# Critical size of a silicide nucleus in silicon: where does the misfit strain go?

## Question

I am modelling the precipitation of dissolved nickel in a silicon wafer, and I treat the precipitate as a NiSi₂ sphere that nearly matches the host lattice. For a metal supersaturation $S$, a volume $\Omega$ per metal atom, an interface energy $\gamma$ and a strain energy density $e$, I would like to justify

$$r^*=\frac{2\gamma}{g},\qquad \Delta F^*=\frac{16\pi\gamma^3}{3g^2},\qquad g=\frac{kT\ln S}{\Omega}-e$$

for the critical radius and the nucleation barrier. Three things are unclear to me.

1. Which volume is $\Omega$, and against which solubility is $S$ measured?
2. The strain field reaches far into the silicon. Why can its energy be written as a constant $e$ times the volume of the nucleus, and what is that constant?
3. Is $S>1$ enough for nucleation, and how much does a misfit of a fraction of a percent change the barrier?

Can someone derive this from stated premises and put in numbers?

## Answer

We compute the free energy $\Delta F(r)$ needed to form one nucleus of radius $r$ as the sum of a chemical, an elastic and an interface term, and then find its maximum.

### 1. Premises and conventions

**P1. Surroundings.** The host is an infinite crystal at temperature $T$ and zero external stress, so the Helmholtz and Gibbs free energies coincide. It is a reservoir: forming one nucleus leaves the concentration $c$ of dissolved metal unchanged. Boltzmann's constant is $k$.

**P2. Solution.** The metal M is dissolved as a single interstitial species and forms an ideal solution, taken in the dilute limit. A dissolved atom does not strain the lattice, so its chemical potential is independent of stress.

**P3. Nucleus.** The nucleus is a sphere of stoichiometric MSi₂. It forms by the addition of one metal atom for every two silicon atoms already in that region, and no vacancies or self-interstitials are emitted or absorbed. It is coherent with the host, which means that the displacement is continuous across the interface.

**P4. Misfit.** Cut out and freed of stress, the transformed region would be larger than the silicon it replaces by a factor $1+f$ in every direction. The linear misfit $f$ is negative for a silicide that is smaller than the host.

**P5. Elasticity.** Both phases obey linear isotropic elasticity, with $|f|\ll1$. The nucleus has bulk modulus $\kappa>0$ and the host has shear modulus $G>0$. Tensile stress is positive. Section 7 treats a cubic host.

**P6. Interface.** The interface is sharp, and its free energy per area $\gamma>0$ is independent of orientation, radius and strain. The number $n$ of metal atoms in the nucleus is treated as continuous.

Lengths, areas and volumes are measured in the undeformed host lattice. The volume $\Omega$ is then the **volume of nucleus per metal atom**, that of one formula unit, which by P3 equals the volume of two host atoms. A nucleus of radius $r$ has

$$V=\frac{4\pi}{3}r^3,\qquad n=\frac{V}{\Omega}. \tag{1}$$

### 2. The chemical term

Place $N$ metal atoms on $N_s$ interstitial sites, with occupancy $\theta=N/N_s$. Let $\mu_0$ be the free energy of one dissolved atom apart from the entropy of mixing. Counting the arrangements with Stirling's formula gives

$$F_{\rm sol}=N\mu_0+N_skT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

The chemical potential of the metal is the derivative at fixed $N_s$:

$$\mu_{\rm M}=\frac{\partial F_{\rm sol}}{\partial N}=\mu_0+kT\ln\frac{\theta}{1-\theta}.$$

In the dilute limit this becomes $\mu_{\rm M}(c)=\mu_0+kT\ln(c/c_s)$, where $c_s$ is the concentration of sites. The contribution of mixing to the chemical potential $\mu_{\rm Si}$ of silicon is proportional to $\partial F_{\rm sol}/\partial N_s=kT\ln(1-\theta)$. It vanishes in the same limit, so $\mu_{\rm Si}$ is that of the pure host.

Let $\mu_p$ be the free energy per formula unit of **unstrained bulk silicide**. Define the solubility $c_{\rm eq}$ as the concentration at which the reaction M + 2 Si → MSi₂, between unstrained bulk phases, is in equilibrium:

$$\mu_p=\mu_{\rm M}(c_{\rm eq})+2\mu_{\rm Si}.$$

The supersaturation is $S=c/c_{\rm eq}$. Forming $n$ formula units at the actual concentration $c$ changes the free energy by

$$\Delta F_{\rm chem}=n\left[\mu_p-\mu_{\rm M}(c)-2\mu_{\rm Si}\right]=n\left[\mu_{\rm M}(c_{\rm eq})-\mu_{\rm M}(c)\right]=-nkT\ln S.$$

The silicon terms have cancelled, and $\ln S$ is multiplied by the number of metal atoms. With (1),

$$\Delta F_{\rm chem}=-g_0V,\qquad g_0=\frac{kT\ln S}{\Omega}. \tag{2}$$

Since $c_{\rm eq}$ refers to unstrained bulk phases, (2) contains no strain or interface energy, and these can be added without double counting.

### 3. The strain field

Let $\rho$ be the distance from the centre. By spherical symmetry the displacement is radial, $u(\rho)$. The radial strain is $\varepsilon_r=du/d\rho$, and each of the two tangential strains is $\varepsilon_t=u/\rho$. In the host these are the elastic strains. In the nucleus the elastic strains are $\varepsilon_r-f$ and $\varepsilon_t-f$, because its stress-free state is already stretched by $f$.

Hooke's law in a phase $\alpha$ with Lamé constants $\lambda_\alpha$ and $G_\alpha$ reads

$$\sigma_{ij}=\lambda_\alpha\,\varepsilon^{\rm el}_{ll}\,\delta_{ij}+2G_\alpha\,\varepsilon^{\rm el}_{ij},$$

with a sum over the repeated index. The balance of radial forces on a volume element is

$$\frac{d\sigma_r}{d\rho}+\frac{2(\sigma_r-\sigma_t)}{\rho}=0.$$

The uniform strain $f$ drops out of both the derivative and the difference. In either phase, substitution therefore gives

$$(\lambda_\alpha+2G_\alpha)\,\frac{d}{d\rho}\left[\frac{1}{\rho^2}\frac{d(\rho^2u)}{d\rho}\right]=0.$$

Two integrations give $u=A\rho+B/\rho^2$. The displacement must be finite at the centre, which removes the $B$ term inside. The stress must vanish at infinity, which removes the $A$ term outside. Continuity at $\rho=r$ links the two remaining constants:

$$u=A\rho\quad(\rho\le r),\qquad u=\frac{Ar^3}{\rho^2}\quad(\rho\ge r). \tag{3}$$

Inside, the elastic strain is $A-f$ in every direction, so the stress is hydrostatic and equal to $3\kappa(A-f)$. Outside,

$$\varepsilon_r=-\frac{2Ar^3}{\rho^3},\qquad \varepsilon_t=\frac{Ar^3}{\rho^3}.$$

Here $\varepsilon_r+2\varepsilon_t=0$: the host is sheared without a change of volume, and its bulk modulus does not enter. Its radial stress is $\sigma_r=-4GAr^3/\rho^3$.

By P6 the interface energy does not change with strain, so the interface exerts no force and $\sigma_r$ is continuous at $\rho=r$:

$$3\kappa(A-f)=-4GA\quad\Longrightarrow\quad A=\frac{3\kappa}{3\kappa+4G}\,f. \tag{4}$$

The strain $A$ is independent of the radius.

### 4. The elastic energy

The elastic energy density is $w=\tfrac12\sigma_{ij}\varepsilon^{\rm el}_{ij}$. Inside, the elastic change of volume per volume is $3(A-f)$, so

$$F_{\rm in}=\tfrac92\kappa(A-f)^2\,V.$$

Outside, the strain has no trace, and

$$w=G\left(\varepsilon_r^2+2\varepsilon_t^2\right)=6GA^2\,\frac{r^6}{\rho^6}. \tag{5}$$

Integration over the whole host gives

$$F_{\rm out}=\int_r^\infty 6GA^2\frac{r^6}{\rho^6}\,4\pi\rho^2\,d\rho=8\pi GA^2r^3=6GA^2\,V.$$

This answers your second question. The field extends to infinity, but its energy density falls as $\rho^{-6}$ and its one length scale is $r$, so the integral converges and is proportional to $r^3$. Stopping the integral at $\rho=2r$ already collects 7/8 of $F_{\rm out}$.

From (4), $A-f=-4Gf/(3\kappa+4G)$. Adding the two parts,

$$\frac{F_{\rm in}+F_{\rm out}}{V}=\frac{\tfrac92\kappa\,(4G)^2+6G\,(3\kappa)^2}{(3\kappa+4G)^2}\,f^2.$$

The numerator factorises as $18\kappa G\,(4G+3\kappa)$, and therefore

$$\Delta F_{\rm el}=eV,\qquad e=\frac{18\kappa G}{3\kappa+4G}\,f^2. \tag{6}$$

Thus $e$ is the **elastic energy of nucleus and host together, divided by the volume of the nucleus**. The host holds the fraction $3\kappa/(3\kappa+4G)$ of it. Because $e$ is quadratic in $f$, a misfit of either sign opposes precipitation.

### 5. Critical radius and barrier

Adding (2), (6) and the interface energy $4\pi r^2\gamma$ gives

$$\Delta F(r)=-\frac{4\pi}{3}\,g\,r^3+4\pi\gamma r^2,\qquad g=\frac{kT\ln S}{\Omega}-e. \tag{7}$$

The chemical and elastic terms have the same power of $r$ and have merged into one net driving force per volume, $g$. The slope is

$$\frac{d\,\Delta F}{dr}=4\pi r\,(2\gamma-gr).$$

**If $g\le0$**, the slope is positive for every $r>0$. Each increase of size costs free energy, and there is no critical radius. Nucleation of the coherent sphere requires $g>0$.

**If $g>0$**, the slope changes sign once, at $r^*=2\gamma/g$. The second derivative there is $8\pi\gamma-8\pi gr^*=-8\pi\gamma<0$, so this point is a maximum. Its height is

$$\Delta F(r^*)=-\frac{32\pi\gamma^3}{3g^2}+\frac{16\pi\gamma^3}{g^2}.$$

Under P1 to P6, and for $g>0$, the result is

$$\boxed{\;r^*=\frac{2\gamma}{g},\qquad \Delta F^*=\frac{16\pi\gamma^3}{3g^2}\;} \tag{8}$$

The barrier equals one third of the interface energy $4\pi\gamma r^{*2}$ of the critical nucleus. By (1), that nucleus has the volume and metal content

$$V^*=\frac{32\pi\gamma^3}{3g^3},\qquad n^*=\frac{V^*}{\Omega}, \tag{9}$$

so the barrier can also be written $\Delta F^*=\tfrac12gV^*$. With $x=r/r^*$, equation (7) becomes $\Delta F=\Delta F^*(3x^2-2x^3)$. The free energy of formation starts to fall at $r^*$ and becomes negative beyond $\tfrac32r^*$.

To see in what sense $r^*$ is critical, consider the cost of adding one metal atom. From (1), $dr/dn=\Omega/(4\pi r^2)$, so

$$\frac{d\,\Delta F}{dn}=\Omega\left(\frac{2\gamma}{r}-g\right)=kT\ln\frac{c_r}{c},\qquad c_r=c_{\rm eq}\exp\left[\frac{\Omega}{kT}\left(e+\frac{2\gamma}{r}\right)\right]. \tag{10}$$

The concentration $c_r$ is the one in equilibrium with a nucleus of radius $r$, and it decreases as $r$ grows. A nucleus smaller than $r^*$ has $c_r>c$ and lowers the free energy by losing atoms. A larger one has $c_r<c$ and lowers it by gaining atoms. At $r^*$ the nucleus is in unstable equilibrium with the solution.

### 6. What the strain changes

**It shifts the threshold.** The condition $g>0$ is equivalent to

$$S>S_c=\exp\left(\frac{e\Omega}{kT}\right),\qquad\text{with}\qquad g=\frac{kT}{\Omega}\ln\frac{S}{S_c}. \tag{11}$$

So $S>1$ is not enough when $f\ne0$. For $1<S\le S_c$ the solution is supersaturated with respect to unstrained silicide, yet a coherent sphere of any size lowers the free energy by shrinking. By (10), $S_cc_{\rm eq}$ is the limit of $c_r$ for large $r$, that is, the solubility of coherent silicide. If you measure supersaturation against this solubility, the strain is already included and $e$ must not be subtracted again.

**It enlarges the nucleus and raises the barrier.** For $S>1$, let $r_0^*$, $V_0^*$ and $\Delta F_0^*$ be the values without strain at the same $S$, $T$ and $\gamma$. Put $\eta=e/g_0$, so that $g=g_0(1-\eta)$. For $\eta<1$, equation (8) gives

$$\frac{r^*}{r_0^*}=\frac{1}{1-\eta},\qquad \frac{\Delta F^*}{\Delta F_0^*}=\frac{1}{(1-\eta)^2}. \tag{12}$$

To first order in $\eta$, the relative increase is $\eta$ for the radius and $2\eta$ for the barrier. Both quantities diverge as $\eta\to1$.

Differentiating (8) with respect to $e$, with $\partial g/\partial e=-1$, gives

$$\frac{\partial\,\Delta F^*}{\partial e}=\frac{32\pi\gamma^3}{3g^3}=V^*.$$

Since $V^*$ increases with $e$, integration from zero strain energy up to $e>0$ gives the bounds

$$eV_0^*<\Delta F^*-\Delta F_0^*<eV^*. \tag{13}$$

The Boltzmann factor $\exp(-\Delta F^*/kT)$ of the critical nucleus therefore responds to the strain energy of the whole nucleus, $eV^*=n^*e\Omega$, compared with $kT$. The threshold (11) responds to the strain energy of one formula unit, $e\Omega$.

### 7. Which shear modulus for a cubic host?

Replace the isotropic host by a cubic one with elastic constants $C_{11}$, $C_{12}$ and $C_{44}$. For a strain without trace, its energy density in the cube axes is

$$w=\tfrac12(C_{11}-C_{12})\left(\varepsilon_{xx}^2+\varepsilon_{yy}^2+\varepsilon_{zz}^2\right)+2C_{44}\left(\varepsilon_{xy}^2+\varepsilon_{yz}^2+\varepsilon_{zx}^2\right).$$

Use (3) as a trial displacement. Outside the nucleus its strain is $\varepsilon_{ij}=A(r/\rho)^3(\delta_{ij}-3m_im_j)$, where $\mathbf m$ is the radial unit vector. The averages over directions are $\langle m_x^2\rangle=1/3$, $\langle m_x^4\rangle=1/5$ and $\langle m_x^2m_y^2\rangle=1/15$. Hence $\langle(1-3m_x^2)^2\rangle=4/5$ and $\langle(3m_xm_y)^2\rangle=3/5$. Each bracket in $w$ has three terms with equal averages, so

$$\langle w\rangle=\left[\tfrac65(C_{11}-C_{12})+\tfrac{18}{5}C_{44}\right]A^2\frac{r^6}{\rho^6}.$$

This is (5) with the Voigt shear modulus

$$G=\frac{C_{11}-C_{12}+3C_{44}}{5}. \tag{14}$$

The equilibrium displacement minimises the elastic energy among continuous displacements. Equation (6) with the modulus (14) is therefore an upper bound on $e$ for a sphere in the cubic host. The equilibrium energy is still proportional to $V$, because the elastic problem still has no length other than $r$. Equations (7) and (8) keep their form, and since $\Delta F^*$ increases with $e$, the barrier in the cubic host lies between $\Delta F_0^*$ and the value computed with (14).

### 8. Numerical illustration: a model of NiSi₂ in silicon

For silicon, take the compiled values $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (Oses 2018), used without correction for temperature. Equation (14) gives $G$ = 68.0 GPa.

The other parameters are assumed, so the results belong to this model of a nearly matched disilicide:

- a cubic host cell of eight atoms with an assumed edge $a$ = 0.54 nm, so that $\Omega=a^3/4$ = 0.0394 nm³;
- a stress-free silicide lattice smaller than the host by an assumed 0.4 %, so that $f$ is negative;
- an assumed bulk modulus of the silicide, $\kappa$ = 150 GPa;
- an assumed interface energy, $\gamma$ = 0.2 J/m².

Let the conditions be $T$ = 900 K and $S$ = 5, for which $kT$ = 77.6 meV.

By (4), the nucleus is under a hydrostatic tension of 0.678 GPa. Equation (6) gives $e$ = 4.07 MJ/m³, of which 62 % is stored in the silicon. The chemical driving force (2) is $g_0$ = 508 MJ/m³, so $\eta$ = 0.80 %. The threshold (11) is $S_c$ = 1.013. The chosen supersaturation exceeds it, and (8) and (9) apply:

| Quantity | Without strain | With misfit strain |
|---|---|---|
| $g$ (MJ/m³) | 508 | 504 |
| $r^*$ (nm) | 0.787 | 0.794 |
| $n^*$ | 51.9 | 53.2 |
| $\Delta F^*$ (eV) | 3.24 | 3.29 |
| $\Delta F^*/kT$ | 41.8 | 42.5 |

The strain raises the barrier by 1.6 %, about $2\eta$, as (12) requires. In units of $kT$ the increase is 0.678, between the bounds 0.670 and 0.686 from (13), and it multiplies the Boltzmann factor of the critical nucleus by 0.51. In this model the misfit thus enlarges the critical radius by less than one percent, to 0.794 nm, while the barrier of 3.29 eV has about half the Boltzmann factor that it would have without strain.

The increase of the barrier, $(\Delta F^*-\Delta F_0^*)/kT$, is plotted against $S$ for the assumed misfit of 0.4 % and for half and twice that value, with $T$ = 900 K, $\gamma$ = 0.2 J/m² and the other parameters unchanged. Where $\eta$ is small, the increase is close to the lower bound $eV_0^*/kT$ from (13), which is proportional to $f^2/(\ln S)^3$, so doubling the misfit about quadruples it. As $S$ is lowered towards $S_c$ the critical nucleus grows, and the same misfit that adds less than $kT$ at $S$ = 5 adds many times $kT$.

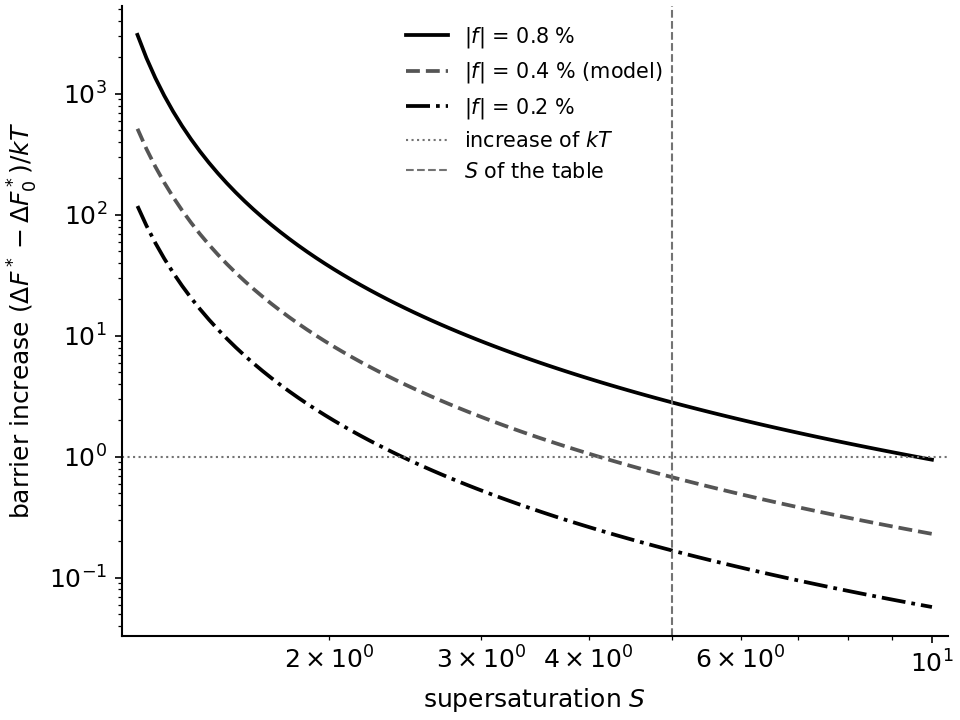

